Student: I am told that an aggregate of fractal dimension D scatters as q^(−D). That diverges as q goes to zero, yet N particles cannot scatter more than N² times as strongly as one, since that is the value with every wave in phase. How can both statements hold?

Lecturer: They hold in different ranges of q. We shall give the aggregates a finite size through a cut-off length ξ and derive one formula for the structure factor, which is finite at q = 0 and goes over into the power law in an intermediate range of q, well above 1/ξ and well below the inverse of a length that measures the packing of the particles. It rests on four premises.

First, the scattering is elastic, coherent and single, so that the first Born approximation applies, and it is observed in the far field. The scattering vector is the incident wave vector minus the scattered one. Its magnitude is q = (4π/λ) sin θ, where λ is the wavelength and 2θ the scattering angle. In a scalar product such as q·r, and in particle positions r_j, the letters denote vectors; elsewhere they denote magnitudes.

Second, the particles are identical homogeneous spheres of radius a and volume v = 4πa³/3. Their scattering-length density differs by Δρ from that of a uniform surrounding medium, and their amplitudes add.

Third, the spheres are grouped into aggregates, which are placed uniformly and independently of one another, with random orientations. We let the sample volume V go to infinity at a fixed number density n of spheres.

The fourth premise is the form of the correlation inside an aggregate, and I shall state it once we have defined that correlation.

Student: You have not said whether the beam consists of X-rays or of neutrons.

Lecturer: That choice enters through Δρ. For X-rays we take the scattering-length density to be the electron density times the classical electron radius, with the polarisation factor set to one. For neutrons we take the coherent nuclear scattering length per unit volume. The remaining steps are the same for both.

In the Born approximation a volume element at position r contributes the amplitude Δρ exp(iq·r) d³r. We need the average of this phase factor over the directions of r. With μ the cosine of the angle between the two vectors,

(1/2) ∫₋₁¹ exp(iqrμ) dμ = sin(qr)/(qr).   (1)

A sphere centred at the origin therefore has the amplitude 4πΔρ ∫₀ᵃ r² [sin(qr)/(qr)] dr. Integration by parts gives ∫₀ᵘ t sin t dt = sin u − u cos u, so this amplitude is Δρ v F(qa), with

F(u) = 3(sin u − u cos u)/u³ = 1 − u²/10 + O(u⁴).   (2)

Moving the sphere to r_j multiplies its amplitude by exp(iq·r_j). Add the amplitudes, take the squared modulus, average over configurations and divide by V. The result is the differential cross-section per unit volume,

I(q) = n (Δρ v)² F(qa)² S(q),
S(q) = ⟨Σ_j Σ_k exp[iq·(r_j − r_k)]⟩/(nV).   (3)

This defines the structure factor S(q).

Student: You have pulled F² out of the average although the spheres are stuck together. Does that not assume that they are uncorrelated?

Lecturer: It uses the second premise. Every sphere has the same amplitude, whatever its position and orientation, so F is a common factor of all the terms. The correlations remain in the double sum.

Split that sum. The terms with j = k each equal one, and there are nV of them, so they contribute 1 to S. For the others, define the pair correlation function g(r): the quantity n g(r) d³r is the mean number of other centres in a volume element at distance r from a chosen centre. By the third premise it does not depend on direction. Then

S(q) = 1 + n ∫ g(r) exp(iq·r) d³r.

The neighbours of the chosen sphere are of two kinds. Those in other aggregates are placed independently of it, so they have the mean density n everywhere. Those in its own aggregate have some mean density c(r). Hence n g(r) = n + c(r), or c(r) = n[g(r) − 1].

Student: Then the integral contains a constant integrated over all space. You cannot drop an infinite term.

Lecturer: Its Fourier transform is (2π)³ n times the three-dimensional delta function of the scattering vector. In the infinite sample it contributes nothing at any nonzero q. We keep q > 0, and by S(0) we mean the limit q → 0 taken after V → ∞. For the remaining term, (1) does the angular integration:

S(q) = 1 + 4π ∫₀^∞ r² c(r) [sin(qr)/(qr)] dr.   (4)

Student: A sphere at the edge of an aggregate has different surroundings from one in the middle. Which of them does c(r) describe?

Lecturer: It is the average over all choices of the central sphere, each sphere counted once. The fourth premise concerns that average. We call the arrangement a mass fractal of dimension D if, at distances small compared with the aggregate, the mean number of companions within a distance r is (r/r₀)^D. We take 1 < D < 3. The length r₀ is the radius at which this count reaches one. It measures how tightly the spheres are packed and is a parameter separate from a.

A shell of thickness dr holds 4πr² c(r) dr companions, and this must equal the differential of the count, D r^(D−1) dr/r₀^D. So at small distances c(r) = D r^(D−3)/(4π r₀^D). The fourth premise is that at all distances c(r) is this power multiplied by an exponential:

c(r) = n[g(r) − 1] = [D/(4π r₀^D)] r^(D−3) exp(−r/ξ).   (5)

Inside a radius r the exponential lies between exp(−r/ξ) and 1. The count from (5) therefore lies between (r/r₀)^D exp(−r/ξ) and (r/r₀)^D, and the fractal law is recovered for r ≪ ξ.

Student: Why an exponential? Nothing you have said implies it.

Lecturer: It is a premise, independent of the other three. Some cut-off is required, because without one the number of companions (r/r₀)^D grows without bound, and the aggregate is infinite. Once we have the results, we can change the cut-off and see which coefficients change with it.

Insert (5) into (4). The factors 4π cancel, and the powers of r combine as r² · r^(D−3) · r^(−1) = r^(D−2):

S(q) − 1 = [D/(q r₀^D)] ∫₀^∞ r^(D−2) exp(−r/ξ) sin(qr) dr.

Write ν = D − 1, so that 0 < ν < 2, and p = 1/ξ − iq. Since exp(−r/ξ) sin(qr) is the imaginary part of exp(−pr),

S(q) − 1 = [D/(q r₀^D)] Im J,
J = ∫₀^∞ r^(ν−1) exp(−pr) dr.   (6)

The integral converges at the origin because ν > 0, and at infinity because Re p = 1/ξ > 0.

Student: Now you will substitute t = pr and call the result a gamma function. But p is complex, so t runs along a slanted ray, and the gamma function is defined by an integral along the real axis.

Lecturer: We can keep r real throughout by treating J as a function of q. Differentiation under the integral sign is allowed, because the differentiated integrand has the modulus r^ν exp(−r/ξ), which is integrable and independent of q. It gives

dJ/dq = i ∫₀^∞ r^ν exp(−pr) dr.

Integrate by parts. The boundary term −r^ν exp(−pr)/p vanishes at the origin because ν > 0, and at infinity because Re p > 0. What remains is

dJ/dq = iνJ/p.

As q varies, p stays in the right half-plane, where the principal branch of p^ν is smooth. Since dp/dq = −i, its derivative is −iν p^ν/p. The two contributions to the derivative of the product J p^ν cancel, so the product is independent of q. At q = 0 the number p = 1/ξ is real, and the real substitution t = r/ξ gives J = Γ(ν) ξ^ν, where Γ(ν) = ∫₀^∞ t^(ν−1) exp(−t) dt. The constant is therefore Γ(ν), and

J = Γ(ν) p^(−ν).   (7)

Student: I still need the imaginary part, with its sign.

Lecturer: Put p in polar form. Its real part is positive and its imaginary part negative, so

p = (ξ⁻² + q²)^(1/2) exp(−iφ), with φ = arctan(qξ) and 0 < φ < π/2.

Raising it to the power −ν turns the phase into +νφ, and

Im J = Γ(ν) sin(νφ)/(ξ⁻² + q²)^(ν/2).

Take q² out of the bracket, which then reads q^ν [1 + (qξ)⁻²]^(ν/2). The factor q^ν joins the q in (6) to make q^D. Restoring ν = D − 1, we have the mass-fractal structure factor:

S(q) = 1 + D Γ(D−1) sin[(D−1) arctan(qξ)] / ( (q r₀)^D [1 + (qξ)⁻²]^((D−1)/2) ).   (8)

Under the four premises it holds for every q > 0 and for 1 < D < 3.

Student: An intensity cannot be negative, and that formula contains a sine. It also still has q^D in the denominator, which was my original complaint.

Lecturer: The argument of the sine is νφ, with ν < 2 and φ < π/2. It lies between 0 and π, so the sine is positive and S(q) > 1.

For the denominator, put x = qξ and take ξ⁻² out of the bracket in Im J instead of q². With Γ(D+1) = D ν Γ(ν), the same result becomes

S(q) − 1 = Γ(D+1) (ξ/r₀)^D s(x),
s(x) = sin(ν arctan x)/[ν x (1 + x²)^(ν/2)].   (9)

As x → 0 the sine behaves as νx, so s tends to 1 and there is no divergence.

We can confirm the limit directly from (4). Define the moments of the companion density, and evaluate them for (5) with the substitution t = r/ξ:

M_k = 4π ∫₀^∞ r^(2+k) c(r) dr = D Γ(D+k) ξ^(D+k)/r₀^D.   (10)

At q = 0 the factor sin(qr)/(qr) in (4) equals one, and D Γ(D) = Γ(D+1), so

S(0) − 1 = M₀ = Γ(D+1) (ξ/r₀)^D.   (11)

Student: Is that the number of spheres in an aggregate? You never required the aggregates to have equal sizes.

Lecturer: M₀ is the mean number of companions of a sphere. An aggregate of N spheres supplies N choices of the central sphere, each with N − 1 companions. Let angle brackets now denote an average over aggregates, each counted once. Then M₀ = ⟨N(N−1)⟩/⟨N⟩, and

S(0) = ⟨N²⟩/⟨N⟩.

This is the mean of N with each aggregate weighted by its mass. If all aggregates have the same N, then S(0) = N, and (3) gives I(0) = (n/N)(N Δρ v)². That is the number density of aggregates times N² times the cross-section of one sphere, the in-phase value you started from.

Student: The forward value counts spheres, then. How does the curve give a size? Is ξ the radius of the aggregate?

Lecturer: The size appears in the first departure from the forward value. Integrating the inequality cos z ≤ 1 repeatedly from zero gives, for z > 0,

1 − z²/6 ≤ (sin z)/z ≤ 1 − z²/6 + z⁴/120.   (12)

Use this in (4) with z = qr. Because c(r) is positive, the inequalities survive the integration, and S(q) − 1 equals M₀ − q²M₂/6 plus a remainder between 0 and q⁴M₄/120. By (10) and the recurrence of the gamma function, M₂/M₀ = D(D+1)ξ² and M₄/M₀ = D(D+1)(D+2)(D+3)ξ⁴. Therefore

s(x) = 1 − D(D+1)x²/6 + remainder,

with a remainder between 0 and D(D+1)(D+2)(D+3)x⁴/120. We define the radius of gyration Rg by the Guinier form s = 1 − q²Rg²/3 + O(q⁴). Comparison of the coefficients gives

Rg² = M₂/(2M₀) = D(D+1) ξ²/2.   (13)

For D > 1 the factor D(D+1)/2 exceeds one, so Rg is larger than ξ. Eliminating ξ between (11) and (13) gives

S(0) − 1 = Γ(D+1) [2/(D(D+1))]^(D/2) (Rg/r₀)^D.

At fixed D and r₀ the number of companions thus grows as the power D of the radius of gyration.

Student: In mechanics the radius of gyration is measured from the centre of mass. Yours is built from distances between pairs, with a factor 1/2, and you expanded S − 1 although the intensity contains S. I doubt that it is the same quantity.

Lecturer: We can derive the relation between them. For one aggregate, measure the positions r_j from its centre of mass, and let R² = (1/N) Σ_j |r_j|² be the squared radius of gyration of the sphere centres. Expand |r_j − r_k|² and sum over both indices. The cross term vanishes because Σ_j r_j = 0, and each of the two squares gives N²R². Hence

Σ_j Σ_k |r_j − r_k|² = 2N²R²,

which is the origin of the factor 1/2. The moment M₂ is this pair sum taken per sphere, so M₂ = 2⟨N²R²⟩/⟨N⟩. Dividing by 2S(0) = 2⟨N²⟩/⟨N⟩ gives

⟨N²R²⟩/⟨N²⟩ = M₂/[2(1 + M₀)] = Rg² [1 − 1/S(0)].

So Rg² is the mechanical squared radius averaged with the weight N², apart from the factor 1 − 1/S(0), which comes from the terms with j = k.

For the intensity, divide S(q) = S(0) − q²M₂/6 + O(q⁴) by S(0), and multiply by F² = 1 − q²a²/5 + O(q⁴), which follows from (2). The result is I(q)/I(0) = 1 − q²R_I²/3 + O(q⁴), with

R_I² = Rg² [1 − 1/S(0)] + 3a²/5.   (14)

The Guinier radius R_I of the full intensity approaches Rg when S(0) ≫ 1 and Rg ≫ a.

Student: Now I want to change the cut-off. Do (11) and (13) survive?

Lecturer: Replace exp(−r/ξ) in (5) by exp(−r²/ξ²). The substitution t = r²/ξ² then gives M_k = (D/2) Γ((D+k)/2) ξ^(D+k)/r₀^D. It follows that S(0) − 1 = Γ(D/2 + 1)(ξ/r₀)^D and Rg² = Dξ²/4. The powers of ξ are unchanged, but the coefficients differ. Converting a radius of gyration into ξ by (13) therefore uses the exponential form of the fourth premise, to which we now return.

Student: We have still not seen q^(−D). The sine and the square bracket in (8) both depend on q.

Lecturer: Both tend to constants at large x. For x > 0 we have arctan x = π/2 − ε, with ε = arctan(1/x). The subtraction formula for the sine gives

sin(νφ) = sin(νπ/2) [cos(νε) − cot(νπ/2) sin(νε)],

where sin(νπ/2) is positive because 0 < ν < 2. Equation (8) then reads

S(q) − 1 = C (q r₀)^(−D) B(x),
C = D Γ(D−1) sin[(D−1)π/2],   (15)

with B(x) = [cos(νε) − cot(νπ/2) sin(νε)] (1 + x⁻²)^(−ν/2). To expand B, use ε = 1/x + O(x⁻³). The sine contributes the term in 1/x. The cosine contributes −ν²/(2x²), and the last factor contributes −ν/(2x²). Since ν + 1 = D,

B(x) = 1 − ν cot(νπ/2)/x − νD/(2x²) + O(x⁻³).   (16)

Three conditions now turn the intensity into a power law. For B to be near one, qξ must be large compared with both 1 and ν|cot(νπ/2)|. For the pair term to dominate the 1 in S, we need (q r₀)^D ≪ C. For F² to be near one, we need qa ≪ 1. At fixed D, and with a no larger than about r₀, they reduce to

S(q) ≈ C (q r₀)^(−D) and I(q) ∝ q^(−D), for 1/ξ ≪ q ≪ 1/r₀.

The length ξ has dropped out of this limit. It fixes where the power law begins, while r₀ and D fix its height.

Student: Then I let D go to 3 and obtain q⁻³. But your constant C vanishes there. Has the formula failed?

Lecturer: The integration leading to (9) required ν > 0, so (9) also holds at D = 3. What is lost is the step to (15), where we divided by sin(νπ/2). As D approaches 3, the quantity ν|cot(νπ/2)| grows without bound, and the first of the three conditions pushes the power law out to ever larger qξ. At D = 3 itself, ν = 2 and sin(2 arctan x) = 2x/(1 + x²), so

s(x) = 1/(1 + x²)².

This falls as q⁻⁴, which is why the law q^(−D) is stated for D < 3. The case D = 2 is elementary too. There sin(arctan x) = x/(1 + x²)^(1/2), so s(x) = 1/(1 + x²), which falls as q⁻². The small-x expansions of these two functions are 1 − 2x² and 1 − x², in agreement with the coefficient D(D+1)/6 that led to (13).

Student: I have an objection to the fourth premise itself. Solid spheres cannot have their centres closer than 2a, yet (5) puts companions at all distances, and it even diverges at r = 0.

Lecturer: The divergence is integrable, and we can bound the effect of the whole region. By the bound on the count that followed (5), the number m of companions within 2a is at most (2a/r₀)^D. Take any other non-negative density that agrees with (5) for r > 2a and holds the same number m at r ≤ 2a. It may, for instance, put all of them at contact, r = 2a.

In that region sin(qr)/(qr) is at most 1, and by (12) it is at least 1 − (2qa)²/6. For either density, the contribution of the region to (4) therefore lies between m[1 − (2qa)²/6] and m. The two structure factors differ by no more than the width of this interval:

|ΔS| ≤ (2/3) (qa)² (2a/r₀)^D.   (17)

Such a rearrangement leaves S(0) unchanged. Relative to the power law C(q r₀)^(−D), the bound is (2qa)^(D+2)/(6C), which goes to zero with qa.

Student: Suppose that I plot ln I against ln q between 1/ξ and 1/r₀ and take the slope. Do I get D?

Lecturer: We can calculate what you get. Define the local exponent D_loc = −d ln I/d ln q. By (3) it is the sum of a part from S and a part from F².

For the first part, take the logarithm of s in (9) and differentiate, using dφ/dx = 1/(1 + x²). This gives the exponent of the pair term,

σ(x) = −d ln s/d ln x = 1 + νx²/(1 + x²) − νx cot(νφ)/(1 + x²).

It tends to 0 as x → 0 and to 1 + ν = D as x → ∞. Since S and S − 1 have the same derivative, the exponent of S is σ times (S − 1)/S.

For the second part, differentiating (2) gives u dF/du = 3(sin u)/u − 3F, with u = qa. The exponent of F² is −2u(dF/du)/F. Adding the two parts, wherever F is nonzero,

D_loc = σ(x) (S − 1)/S + 6[1 − (sin u)/(u F(u))].   (18)

When the three conditions for the power law are met, σ tends to D, the ratio (S − 1)/S tends to one and the last term tends to zero. For a finite ratio ξ/r₀ you have to evaluate all three.

Student: Then evaluate them for carbon black. I want to see how far the slope is from D.

Lecturer: Take a model of carbon black aggregates that obeys the four premises. Its four parameters are assumed: a primary-particle radius a = 10 nm, a packing length r₀ = 12 nm, a cut-off length ξ = 150 nm and a dimension D = 1.8. The numbers that follow belong to this model. The contrast and the concentration multiply I(q) by a constant, so they do not enter its shape.

With Γ(D+1) = 1.676 and ξ/r₀ = 12.5, equation (11) gives a mass-weighted mean of S(0) = 159 spheres per aggregate. Equation (13) gives Rg = 238.1 nm, and (14) gives R_I = 237.5 nm for the full intensity. The amplitude of the power law in (15) is C = 1.99.

Now evaluate (8), the pure power law, (2) and (18) at the two ends of the interval from 1/ξ to 1/r₀ and at its geometric middle, q = (ξ r₀)^(−1/2).

Lower end, q = 0.00667 nm⁻¹: S = 89.0, C(q r₀)^(−D) = 188, F² = 0.999, D_loc = 0.84.

Middle, q = 0.0236 nm⁻¹: S = 18.0, C(q r₀)^(−D) = 19.4, F² = 0.989, D_loc = 1.55.

Upper end, q = 0.0833 nm⁻¹: S = 2.94, C(q r₀)^(−D) = 1.99, F² = 0.869, D_loc = 1.45.

At the lower end S lies below the power law, because it is levelling off towards S(0). At the upper end it lies above, because of the terms with j = k. In the middle, (17) limits the effect of rearranging the close neighbours to 0.52 percent of S.

Compare the full structure factor (8) with the pure power law, plotted here on logarithmic axes for D = 1.8, ξ = 150 nm and r₀ = 12 nm. The power law diverges at small q, whereas S levels off at S(0) = 159, runs close to the power law over only part of the interval from 1/ξ to 1/r₀, and tends to one at large q. The third curve, F²S with a = 10 nm, gives the shape of the intensity, which follows S until the sphere factor pulls it down as q approaches 1/a.

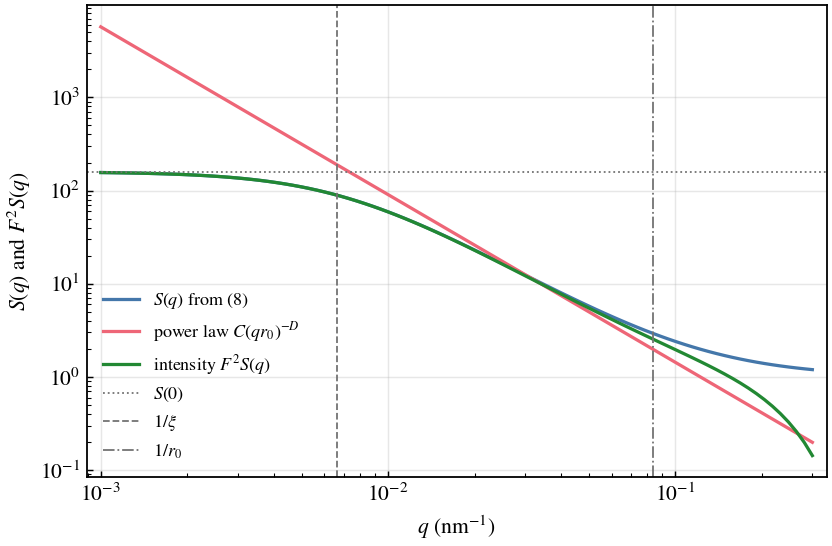

Student: Even in the middle the local exponent is below D. Which term in (18) is responsible?

Lecturer: Two of them lower it. In the middle qξ is 3.54, and the cut-off holds the exponent of the pair term at σ = 1.62. The ratio (S − 1)/S = 0.944 reduces this to 1.53. The sphere factor adds 0.02, and the total, computed before rounding, is 1.55.

Maximising (18) over the whole interval gives D_loc = 1.58, at q = 0.033 nm⁻¹. For these model aggregates, with ξ/r₀ = 12.5, even the steepest tangent to the logarithmic plot between 1/ξ and 1/r₀ falls short of the dimension D = 1.8 in (8) by 0.22.